Dear colleague,

A conditioned pad whose tracks run mostly along the radius has two pressure-flow factors, one for slurry driven along the tracks and one for slurry driven across them. For small symmetric roughness of rms height $s$ about a mean gap $h$, the factor is $1+3s^2/h^2$ along perfect ridges, $1-6s^2/h^2$ across them, and $1-\tfrac32 s^2/h^2$ for statistically isotropic roughness. I derive all three from one formula, which also covers the mixture on your pad.

## Premises and conventions

Take a patch of pad small compared with its distance from the platen centre, so that radial tracks are parallel within it. Let $x$ run along the circumference and $y$ along the radius. I work in the frame of the pad, where the roughness is at rest.

1. The slurry is an incompressible Newtonian liquid of constant viscosity $\mu$. Inertia is neglected, and there is no slip at either wall.
2. The wafer is flat and smooth. The local gap is $H(x,y)=h+\eta(x,y)$, with $\langle\eta\rangle=0$ and $\langle\eta^2\rangle=s^2$. It is positive everywhere, so the surfaces do not touch. Lateral wavelengths are long compared with $h$, and slopes are small, so the lubrication approximation applies.
3. The pad shape is fixed: $\eta$ is the profile under load, and it does not respond to the local pressure variations computed below.
4. The roughness is periodic over a cell containing many features, and $\langle\cdot\rangle$ is the average over that cell. For a random surface, the cell is taken large enough that its averages equal the statistical ones.
5. The roughness is symmetric: the average of a product of an odd number of heights, taken at any fixed relative positions, is zero. In particular $\langle\eta^3\rangle=0$.

Write $\eta=s\,g$ and $\varepsilon=s/h$. The shape $g$ is bounded and has $\langle g\rangle=0$, $\langle g^2\rangle=1$. "Small roughness" means an expansion in $\varepsilon$ at fixed $g$.

## From the local flow to the flow factor

Let $z$ measure height across the gap. With both walls at rest, the lubrication balance is $\mu\,\partial^2\mathbf u/\partial z^2=\nabla p$, where $p$ does not depend on $z$. The solution that vanishes at $z=0$ and $z=H$ is

$$\mathbf u=-\frac{z(H-z)}{2\mu}\nabla p .$$

Integration over $z$ gives the volume flux per unit width,

$$\mathbf q=\int_0^H\mathbf u\,dz=-\frac{H^3}{12\mu}\nabla p,\qquad \nabla\cdot\mathbf q=0 .$$

The second equation is conservation of volume.

If the wafer slides with velocity $\mathbf V$ relative to the pad, the flux gains a term $H\mathbf V/2$. The equations remain linear, so the pressure and the mean flux split into a part proportional to the applied gradient and a part proportional to $\mathbf V$. The pressure-flow factor describes the first part, and I can therefore set $\mathbf V=0$ to find it.

Apply a mean pressure gradient $\mathbf G$ by writing $p=\mathbf G\cdot\mathbf x+\tilde p$, with $\tilde p$ periodic. The flow-factor tensor $\Phi$ is defined by

$$\langle\mathbf q\rangle=-\frac{h^3}{12\mu}\,\Phi\,\mathbf G .$$

A smooth pad at the same mean gap has $\Phi=1$. With $K=(H/h)^3=(1+\varepsilon g)^3$, the problem becomes

$$\nabla\cdot\left[K(\mathbf G+\nabla\tilde p)\right]=0,\qquad \Phi\,\mathbf G=\langle K(\mathbf G+\nabla\tilde p)\rangle. \tag{1}$$

## Perfect ridges, solved directly

Suppose first that every track is exactly radial, so that $H$ depends on $x$ alone.

**Along the ridges.** Let $\mathbf G$ point along $y$. Then $KG$ does not vary with $y$, and $\tilde p=0$ satisfies (1). The channels carry their fluxes side by side, and

$$\Phi_y=\langle(1+\varepsilon g)^3\rangle=1+3\varepsilon^2+\varepsilon^3\langle g^3\rangle=1+3\varepsilon^2 .$$

The linear term vanishes because $\langle g\rangle=0$, and the cubic term vanishes by symmetry.

**Across the ridges.** Let $\mathbf G$ point along $x$. Volume conservation now makes $q_x$ the same at every $x$, so $dp/dx=-12\mu q_x/H^3$. Averaging this relation gives $G=-12\mu q_x\langle H^{-3}\rangle$. Comparison with the definition of $\Phi$ gives

$$\Phi_x=\frac{1}{\langle(1+\varepsilon g)^{-3}\rangle}.$$

Since $(1+u)^{-3}=1-3u+6u^2-10u^3+O(u^4)$, the average in the denominator is $1+6\varepsilon^2+O(\varepsilon^4)$. Therefore

$$\Phi_x=1-6\varepsilon^2+O(\varepsilon^4).$$

## Roughness with any directional pattern

When $H$ varies in both directions, slurry can steer around narrow places, and $\tilde p$ must be found from (1). Separate the smooth-gap part:

$$\nabla^2\tilde p=-\nabla\cdot\mathbf F,\qquad \mathbf F=(K-1)(\mathbf G+\nabla\tilde p).$$

Expand periodic functions as $g=\sum_{\mathbf k}g_{\mathbf k}e^{i\mathbf k\cdot\mathbf x}$. For $\mathbf k\neq0$, the equation reads $-k^2\tilde p_{\mathbf k}=-i\mathbf k\cdot\mathbf F_{\mathbf k}$, so

$$(\nabla\tilde p)_{\mathbf k}=i\mathbf k\,\tilde p_{\mathbf k}=-\frac{\mathbf k(\mathbf k\cdot\mathbf F_{\mathbf k})}{k^2}. \tag{2}$$

The $\mathbf k=0$ component of $\nabla\tilde p$ is zero, because $\tilde p$ is periodic.

Equation (2) can be solved by iteration, starting from $\nabla\tilde p=0$. The operation on its right-hand side projects each Fourier component onto $\mathbf k$, so it cannot increase the mean-square size of a field. The iteration therefore converges if $|K-1|$ stays below a bound smaller than 1. If $|g|\le b$, a sufficient condition is

$$(1+b\varepsilon)^3-1<1. \tag{3}$$

Under this condition the expansion in powers of $\varepsilon$ converges too, since the absolute values of the terms of $K-1=3\varepsilon g+3\varepsilon^2g^2+\varepsilon^3g^3$ add up to at most the left side of (3).

**First order.** Here $K-1=3\varepsilon g+O(\varepsilon^2)$, and $\nabla\tilde p$ is itself of order $\varepsilon$. Hence $\mathbf F=3\varepsilon g\,\mathbf G+O(\varepsilon^2)$. Writing $\tilde p=\varepsilon p_1+\varepsilon^2p_2+\dots$, I get from (2)

$$(\nabla p_1)_{\mathbf k}=-3\,\frac{\mathbf k(\mathbf k\cdot\mathbf G)}{k^2}\,g_{\mathbf k}.$$

**Second order in the flux.** Insert $K=1+3\varepsilon g+3\varepsilon^2g^2+\varepsilon^3g^3$ into the average in (1). The terms $\langle\nabla p_1\rangle$ and $\langle\nabla p_2\rangle$ vanish by periodicity, and $\langle g\rangle=0$. What remains is

$$\Phi\,\mathbf G=(1+3\varepsilon^2)\mathbf G+3\varepsilon^2\langle g\nabla p_1\rangle+O(\varepsilon^3).$$

Parseval's theorem, $\langle ab\rangle=\sum_{\mathbf k}a_{\mathbf k}^*b_{\mathbf k}$ for real $a$ and $b$, turns the correlation into

$$\langle g\nabla p_1\rangle=-3\sum_{\mathbf k\ne0}|g_{\mathbf k}|^2\frac{\mathbf k(\mathbf k\cdot\mathbf G)}{k^2}.$$

The cubic remainder also vanishes. In the iteration, the coefficient of $\varepsilon^n$ in the mean flux is a weighted sum of averages of products of $n$ heights, and premise 5 removes every odd $n$. The result is

$$\Phi_{ij}=(1+3\varepsilon^2)\delta_{ij}-9\varepsilon^2M_{ij}+O(\varepsilon^4),\qquad M_{ij}=\sum_{\mathbf k\ne0}|g_{\mathbf k}|^2\frac{k_ik_j}{k^2}. \tag{4}$$

The matrix $M$ records how the height variance is shared among wavevector directions. Its trace is $\sum|g_{\mathbf k}|^2=\langle g^2\rangle=1$. The lengths of the wavevectors drop out: at this order, stretching the whole pattern equally in both directions leaves the flow factors unchanged.

The two corrections in (4) have separate origins. The term $3\varepsilon^2$ comes from the cubic conductance, because wide places gain more than equally displaced narrow places lose. The term $-9\varepsilon^2M$ comes from the pressure variations that volume conservation forces on the flow.

## The three standard cases

**Radial ridges.** All wavevectors point along $x$, perpendicular to the tracks. Then $M_{xx}=1$ and the other elements are zero. Equation (4) gives $\Phi_y=1+3\varepsilon^2$ and $\Phi_x=1+3\varepsilon^2-9\varepsilon^2=1-6\varepsilon^2$, in agreement with the direct solutions.

**Isotropic roughness.** The variance is spread evenly over the wavevector angle $t$, so

$$M_{xx}=\frac1{2\pi}\int_0^{2\pi}\cos^2t\,dt=\frac12=M_{yy},\qquad M_{xy}=0 .$$

Both factors are then

$$\Phi=1+3\varepsilon^2-\tfrac92\varepsilon^2=1-\tfrac32\varepsilon^2 .$$

Up to corrections of order $\varepsilon^4$, these are the three results stated at the start.

How strongly does the direction of the ridges matter as the roughness grows, and how well does the second-order formula describe flow across them? The three factors are plotted against $s/h$, together with the direct result $1/\langle(1+\varepsilon g)^{-3}\rangle$ for sinusoidal ridges with $g=\sqrt2\cos t$, where $t$ is the phase along $x$. The factors along and across the ridges move steadily apart, and the second-order curve for flow across them follows the direct one at small $s/h$, then drops below it and exaggerates the loss of conductance.

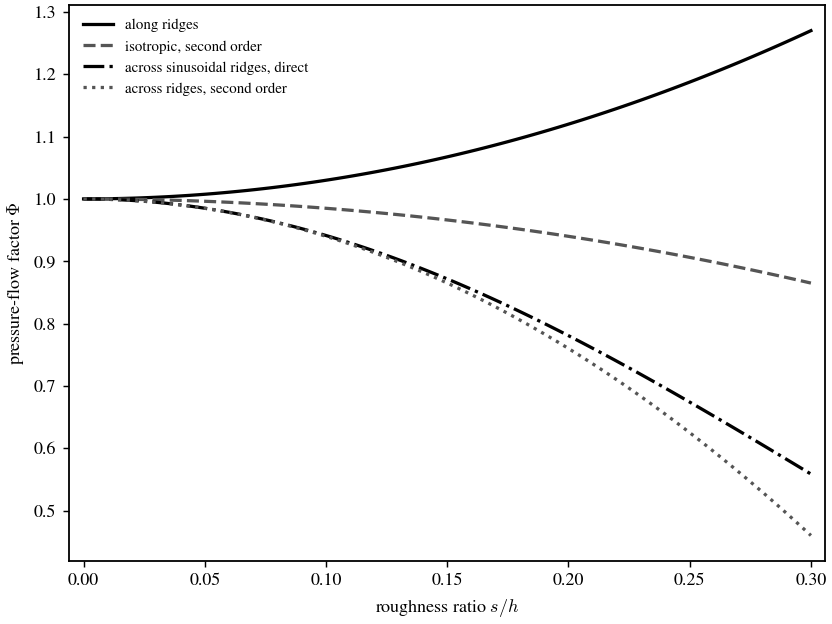

## Predominantly radial tracks

For your pad, let the profile be the sum of perfectly radial tracks and an isotropic background. Assume that the two parts are uncorrelated at every relative displacement, so that their variances add wavevector by wavevector. Let the tracks carry a fraction $f$ of the variance $s^2$. Then

$$M_{xx}=f+\frac{1-f}{2}=\frac{1+f}{2},\qquad M_{yy}=\frac{1-f}{2},\qquad M_{xy}=0 .$$

Substitution into (4) gives the radial and circumferential factors, up to $O(\varepsilon^4)$:

$$\Phi_r=\Phi_y=1+\frac{9f-3}{2}\,\frac{s^2}{h^2},\qquad \Phi_\theta=\Phi_x=1-\frac{9f+3}{2}\,\frac{s^2}{h^2}. \tag{5}$$

At $f=1$ these are the ridge results, and at $f=0$ both are the isotropic result. Three consequences may help you with a measured height map:

- The fraction follows from the map's Fourier spectrum as $f=M_{xx}-M_{yy}$.
- To second order, radial tracks raise the radial factor above that of a smooth pad when $f>1/3$. Below that fraction, the background outweighs their benefit.
- The mean of the two factors is $1-\tfrac32\varepsilon^2$ for every $f$. At fixed $s$ and $h$, aligning the tracks transfers conductance from one direction to the other without changing this mean.

## A numerical illustration

Consider a model pad with an assumed mean gap of 30 µm and an assumed rms roughness of 3 µm. I assume that radial tracks carry a fraction $f=$ 0.8 of the variance, that no height departs from the mean by more than 2.5 times the rms value, and that the shortest lateral wavelength is 600 µm. The slurry has an assumed viscosity of 0.001 Pa s. These inputs define the model, and the results below belong to it.

The roughness ratio is $\varepsilon=$ 0.100. The left side of condition (3) is 0.953, which is below 1, so the expansion converges. To second order, equation (5) gives

| Direction of pressure gradient | Flow factor | Flux per unit width (mm²/s) |
|---|---:|---:|
| Radial, along the tracks | 1.021 | 0.0459 |
| Circumferential, across the tracks | 0.9490 | 0.0427 |

The fluxes are magnitudes for an applied gradient of 20 kPa/m, calculated from $h^3\Phi G/(12\mu)$. A smooth pad at the same mean gap would carry 0.0450 mm²/s in either direction.

Now turn the same gradient to an angle $\psi=$ 45° from the circumferential axis, towards the radius. The two flux components are proportional to $\Phi_\theta\cos\psi$ and $\Phi_r\sin\psi$, so the pressure-driven flow lies along a line at angle $\beta$ with

$$\tan\beta=\frac{\Phi_r}{\Phi_\theta}\tan\psi .$$

This gives $\beta=$ 47.1°. The tracks turn the pressure-driven slurry flow by 2.1° towards the radial direction.